Dear Clara,

Your runs with Ar ions on SiO₂ under fluorocarbon films fix three quantities: the energy S that the film absorbs per unit thickness, the threshold energy Eₜ at the oxide, and the prefactor A of the yield. Two etch-stop thicknesses give S and Eₜ, and the oxide loss per cycle then gives A.

THE MODEL

An ion arrives at normal incidence with energy E and reaches the oxide with E − S d, where d is the film thickness. The yield Y counts SiO₂ formula units removed per ion:

Y(d) = A [√(E − S d) − √Eₜ] for E − S d > Eₜ, and Y = 0 otherwise.

The yield is therefore positive when d < (E − Eₜ)/S. At or above this thickness the oxide etch stops.

I take S, Eₜ and A to be the same at both ion energies used below. The film is uniform and its fluorine supply does not limit Y. In a cycle it thins at a constant speed v under a constant ion flux J, and oxide removal ends when the film has cleared. The oxide is a model layer with an assumed density n = 2 × 10²² formula units per cm³.

THE DATA

The readings are made for this exercise and rounded as laboratory data are. The ± values are standard uncertainties, independent of one another.

Held-film runs: a fluorocarbon feed balances the thinning, so d stays constant during bombardment. The etch-stop thicknesses are
   d₁ = 1.01 ± 0.02 nm at E₁ = 25 eV,
   d₂ = 2.33 ± 0.02 nm at E₂ = 45 eV.

Cyclic runs at E₁: the feed is off during bombardment, and each cycle starts with a fresh film of thickness d₀.
   Run A: d₀ = 0.50 ± 0.02 nm, 20 cycles, total oxide loss H = 2.90 ± 0.05 nm.
   Run B: d₀′ = 0.80 ± 0.02 nm, 20 cycles, total oxide loss H′ = 3.80 ± 0.05 nm.
   In run A the film clears in t = 10.0 ± 0.2 s.

The thickness error in a cyclic run is common to all its cycles. The flux is J = 5 × 10¹⁴ cm⁻² s⁻¹ in every run, and v is the same in runs A and B. I treat J, n and the ion energies as exact. Run B stays out of the inference and serves as a test.

ABSORPTION AND THRESHOLD

At each etch stop the ion reaches the oxide with just the threshold energy:

E₁ − S d₁ = Eₜ,   E₂ − S d₂ = Eₜ.

Subtraction gives S, and either line then gives Eₜ:

S = (E₂ − E₁)/(d₂ − d₁) = 15.2 eV/nm,
Eₜ = E₁ − S d₁ = 9.7 eV.

Under the full film of run A the ion arrives at the oxide with E₁ − S d₀ = 17.4 eV. This exceeds Eₜ, so etching begins at once.

OXIDE LOSS PER CYCLE

In a time dt the oxide loses the thickness J Y dt/n, while the film thins by v dt. Replacing time by film thickness gives the loss per cycle for d₀ below the etch stop:

h = (J/(n v)) ∫ Y(x) dx, with x from 0 to d₀.

The square root integrates to

∫ √(E₁ − S x) dx = 2 [E₁^(3/2) − (E₁ − S d₀)^(3/2)]/(3 S),

and hence

h = (J A/(n v)) B,
B = 2 [E₁^(3/2) − (E₁ − S d₀)^(3/2)]/(3 S) − d₀ √Eₜ.

With the values found above, B = 0.743 nm eV^(1/2).

THE PREFACTOR

Run A gives h = H/N, where N = 20, and v = d₀/t = 0.0500 nm/s. Solving for A,

A = n d₀ H/(N J t B) = 0.0390 eV^(−1/2).

The yield rises from 0.041 formula units per ion under the full film to 0.074 as the film clears. Since A is proportional to n/J, its value belongs to the model oxide with the assumed density. The formulas for S and Eₜ contain neither n nor J.

HOW THE ERRORS CARRY THROUGH

I propagate errors to first order. With D = d₂ − d₁, the derivatives of the two inversion formulas are

∂S/∂d₁ = S/D,   ∂S/∂d₂ = −S/D,
∂Eₜ/∂d₁ = −S d₂/D,   ∂Eₜ/∂d₂ = S d₁/D.

For equal, independent errors σ in d₁ and d₂ this gives

σ(S) = √2 S σ/D = 0.3 eV/nm,
σ(Eₜ) = S σ √(d₁² + d₂²)/D = 0.6 eV.

Both errors fall as the etch stops move apart at fixed S, d₁ and σ: the first varies as 1/D, and in the second √(d₁² + d₂²)/D decreases as d₂ grows.

The errors of S and Eₜ are not independent, because both come from the same two readings. Their correlation coefficient is

−(d₁ + d₂)/√[2 (d₁² + d₂²)] = -0.93.

For A it is therefore simplest to go back to the readings themselves. Write g = √(E₁ − S d₀) − √Eₜ. Differentiating B gives

∂B/∂d₀ = g,   ∂B/∂S = (d₀ g − B)/S,   ∂B/∂Eₜ = −d₀/(2 √Eₜ).

The chain rule then yields the sensitivities of ln A:

q₁ = ∂ln A/∂d₁ = −(S/(D B)) [∂B/∂S − d₂ ∂B/∂Eₜ],
q₂ = ∂ln A/∂d₂ = (S/(D B)) [∂B/∂S − d₁ ∂B/∂Eₜ],
q₀ = ∂ln A/∂d₀ = 1/d₀ − g/B.

The term 1/d₀ in q₀ comes from v = d₀/t. It opposes the change of B with d₀. The loss H and the time t enter A as a factor and a divisor, so their relative errors pass over unchanged in size. The contributions to the relative error of A are

from d₁: 5.3 %
from d₂: 2.1 %
from d₀: 1.1 %
from H: 1.7 %
from t: 2.0 %

Added in quadrature they make 6.4 %, or σ(A) = 0.0025 eV^(−1/2). More than half of the variance comes from d₁. A better etch-stop reading at 25 eV thus improves A more than an equal relative reduction of any other single error in the list.

A BIAS FROM THE DETECTION LIMIT

Suppose you call the etch stopped when the oxide loss in τ = 600 s falls to your detection limit ℓ = 0.05 nm. The yield at the recorded thickness is then n ℓ/(J τ) instead of zero. With b = n ℓ/(J A τ), the recorded thickness obeys

√(E − S d) = √Eₜ + b, or E − S d = (√Eₜ + b)².

The right-hand side is the same at both energies. The difference that determines S is therefore unaffected, while the inversion returns (√Eₜ + b)² in place of Eₜ. Writing Eₐ for this returned value, the excess is

Eₐ − Eₜ = 2 b √Eₐ − b².

With the inferred A it amounts to 0.053 eV, which is smaller than σ(Eₜ). I leave the quoted threshold uncorrected.

THE TEST WITH RUN B

The factor J A/(n v) cancels from the ratio of the two losses. With B′ for the bracket B evaluated at d₀′, the model predicts

H′/H = B′/B = 1.31.

The readings give 1.31. The standard error of the difference follows from the same derivatives, with the errors of d₁ and d₂ carried through B′ and B together. It is 0.05, and the two ratios differ by less than that. Run B is compatible with the inferred parameters.

It also tests the absorption itself. With S = 0 the yield would not depend on d, and the loss ratio would equal d₀′/d₀ = 1.6. The measured ratio lies 3.6 standard errors below this value, when the errors of both film thicknesses and both losses are included.

WHAT A THICKER FILM WOULD DO

If a cycle starts above the etch stop, the oxide waits until the film has thinned to d₁. The integral then runs from 0 to (E₁ − Eₜ)/S, and the loss per cycle becomes

h_max = (J A/(3 n v S)) (√E₁ − √Eₜ)² (2 √E₁ + √Eₜ) = 0.200 nm.

Run A gives 0.145 nm per cycle. Within the model, a starting film thicker than d₁ lengthens the cycle without increasing the oxide loss beyond h_max.

The plot below shows the oxide loss per cycle against the starting film thickness at E₁ = 25 eV, with J = 5 × 10¹⁴ cm⁻² s⁻¹, v = 0.0500 nm/s, the assumed n and the inferred S, Eₜ and A held fixed. The model curve passes through run A by construction, meets run B closely and levels off at d₁. The straight line for S = 0, also drawn through run A, passes above run B and keeps rising.

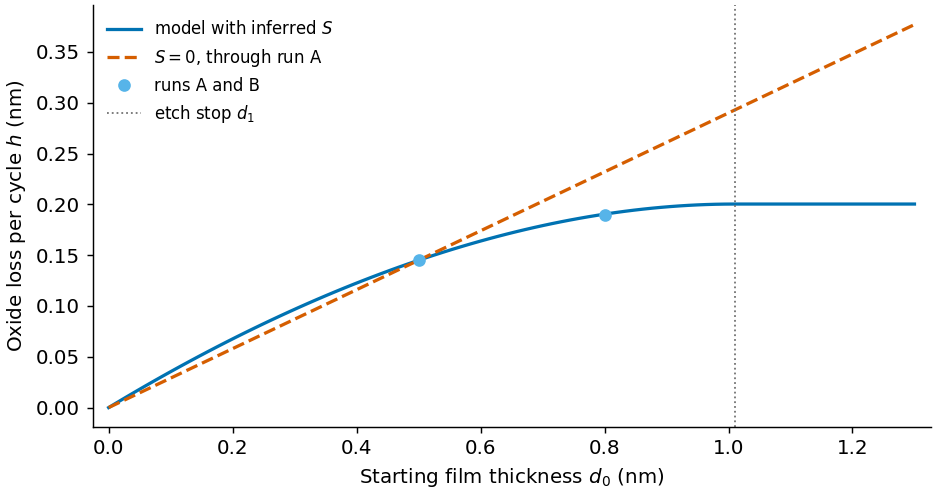

The inferred parameters are

S = 15.2 ± 0.3 eV/nm,
Eₜ = 9.7 ± 0.6 eV,
A = 0.0390 ± 0.0025 eV^(−1/2).

Yours,
Jonas